Question: How much of each sphere is shadowed in a coated trimer?

I have three mutually touching silica spheres, each 10 nm across, carrying 2 nm of oxide from earlier ALD cycles. I treat trimethylaluminium as a hard sphere of assumed radius a = 0.3 nm. In what fraction f of the directions from a sphere's centre is there no room for the precursor to touch the surface? Can I add up the shadows of the two contacts?

Answer

Not at this film thickness: the two shadows overlap.

Premises: the silica radius is R, the centres stay 2R apart, and each coated particle is a hard sphere of radius R + t. Write s = a + t. On bare spheres (t = 0), f is the shadowed area fraction.

WRONG ATTEMPT (it counts the overlap twice)

1. A precursor touching sphere 1 has its centre at distance R + s from the centre of sphere 1. Let χ be its angle from the direction of a neighbour. It clears that neighbour if

(R + s)² + 4R² − 4R(R + s) cos χ ≥ (R + s)², so cos χ ≤ R/(R + s).

2. Each contact therefore shadows a cap of half-angle θ, with cos θ = R/(R + s). Its share of the sphere is (1 − cos θ)/2 = s/[2(R + s)].

3. Two contacts give f = s/(R + s) = 31.5%. (wrong)

The symptom

Let a → ∞. Line 3 gives f → 1, so no direction is left open. Yet the direction pointing away from the midpoint of the two neighbours makes an obtuse angle with both. There cos χ < 0 < R/(R + s), so it and a patch around it stay open for every a.

The faulty line

Line 3. Adding requires caps that do not overlap. The three centres form an equilateral triangle, so the cap axes are π/3 apart, and adding needs θ ≤ π/6, or

s ≤ (2/√3 − 1)R = 0.774 nm.

Here s = 2.30 nm and θ = 46.8°, so the caps overlap.

Mended derivation

Lines 1 and 2 stand. For π/6 < θ < π/2, subtract the overlap once.

The great circle midway between the cap axes halves the overlap. It cuts the rim of cap 1 at P and Q. Join both points to the cap's centre U by great-circle arcs. Triangle UPQ has angle 2β at U and angle α at P and at Q. Splitting it into two right triangles, each with hypotenuse θ and one leg π/6, gives

cos β = tan(π/6)/tan θ
sin α = sin(π/6)/sin θ

On a unit sphere, half the overlap is the cap sector minus this triangle:

2β(1 − cos θ) − (2β + 2α − π) = π − 2α − 2β cos θ.

Doubling and dividing by 4π gives the overlap fraction

w = 1/2 − (α + β cos θ)/π,

and hence

f = s/(R + s) − w.

As a → ∞, θ → π/2, α → π/6 and w → 1/3. Then f → 2/3, and a third of the directions stay open. The symptom is gone.

Size of the error

Overlap: w = 4.19%
Correct result: f = 27.3%
Wrong result: 31.5%

The sum is too high by 4.19 percentage points, or 15.3% of the correct value.

The plain sum s/(R + s) is compared with the correct f as the oxide thickness t varies, for silica spheres 10 nm across and a = 0.3 nm. The two agree up to t = 0.474 nm, where the caps begin to overlap. Beyond that the sum is too high, and its excess grows with the film.

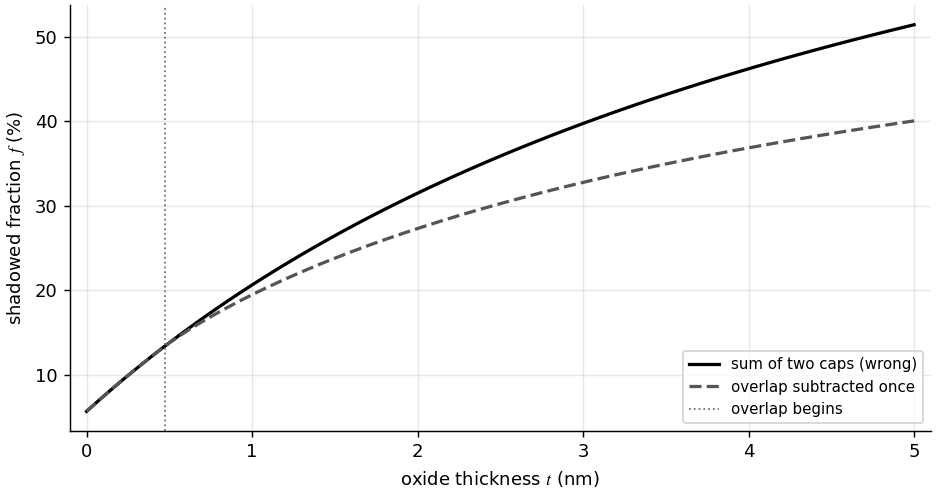

On bare spheres s = a = 0.3 nm, which is below the 0.774 nm limit, so the error is zero and f = a/(R + a) = 5.66%. More generally, two neighbours touching the same equal hard sphere are at least π/3 apart as seen from its centre. With Z contacts, a gap of at least 2a between its surface and that of every other sphere, and a ≤ (2/√3 − 1)R, the bare-sphere result is therefore f = Z a/[2(R + a)].